When the positive ions of a crystal shift against the negative ones, they create a polarization $P$. If $P$ in turn creates a field that pushes the ions back, the vibration frequency rises. In Gaussian units this field is zero in a transverse wave (frequency $\omega_{TO}$), $-4\pi P$ in a longitudinal wave ($\omega_{LO}$) and $-4\pi P/3$ in a small isolated sphere ($\omega_s$). The figure shows where $\omega_s^2$ falls between the other two squares, for an undamped cubic crystal with two ions per cell.

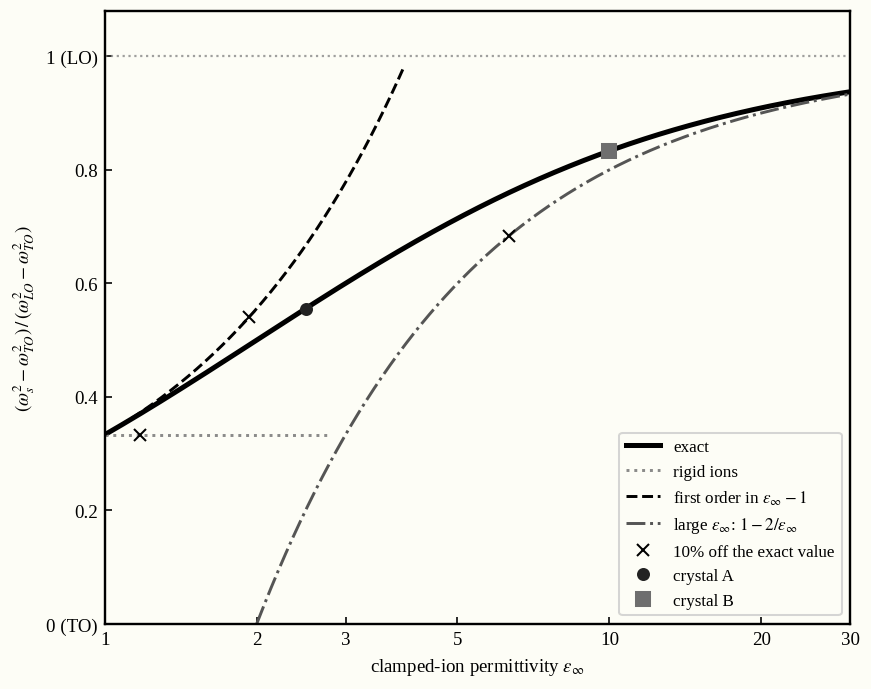

Start at the left edge. There the clamped-ion permittivity $\varepsilon_\infty$ is 1, so the electrons do not respond. Equal displacements give equal $P$, the sphere has one third of the longitudinal field, and the solid curve starts at one third.

Now let the electrons respond. The field acts on them too, and this reduces $P$: by the factor $1/\varepsilon_\infty$ in the longitudinal wave, but only by $3/(\varepsilon_\infty+2)$ in the sphere, where the field is weaker. The height becomes

$$\frac13\cdot\frac{3/(\varepsilon_\infty+2)}{1/\varepsilon_\infty}=\frac{\varepsilon_\infty}{\varepsilon_\infty+2}.$$

Both pushes shrink, the longitudinal one faster, so the solid curve leaves the rigid-ion line and climbs. Far to the right, the electrons screen so strongly that both geometries end up with nearly the same field. The remaining gap to the LO line, $2/(\varepsilon_\infty+2)$, approaches $2/\varepsilon_\infty$, and the dash-dotted curve merges with the solid one.

The curve therefore links two experiments. Infrared absorption by tiny spheres, held far apart in vacuum, gives $\omega_s$; refraction of light well above the lattice frequencies, but below electronic absorption, gives $\varepsilon_\infty=n^2$. Take model crystal A, with $\omega_{TO}=1.60$, $\omega_{LO}=2.40$ and $\omega_s=2.08$ mRy. Its height is

$$\frac{2.08^2-1.60^2}{2.40^2-1.60^2}\approx0.55.$$

Go across at this height to the solid curve, then down to the axis. The square root of the number you find there is the refractive index, about 1.6, obtained from three vibration frequencies.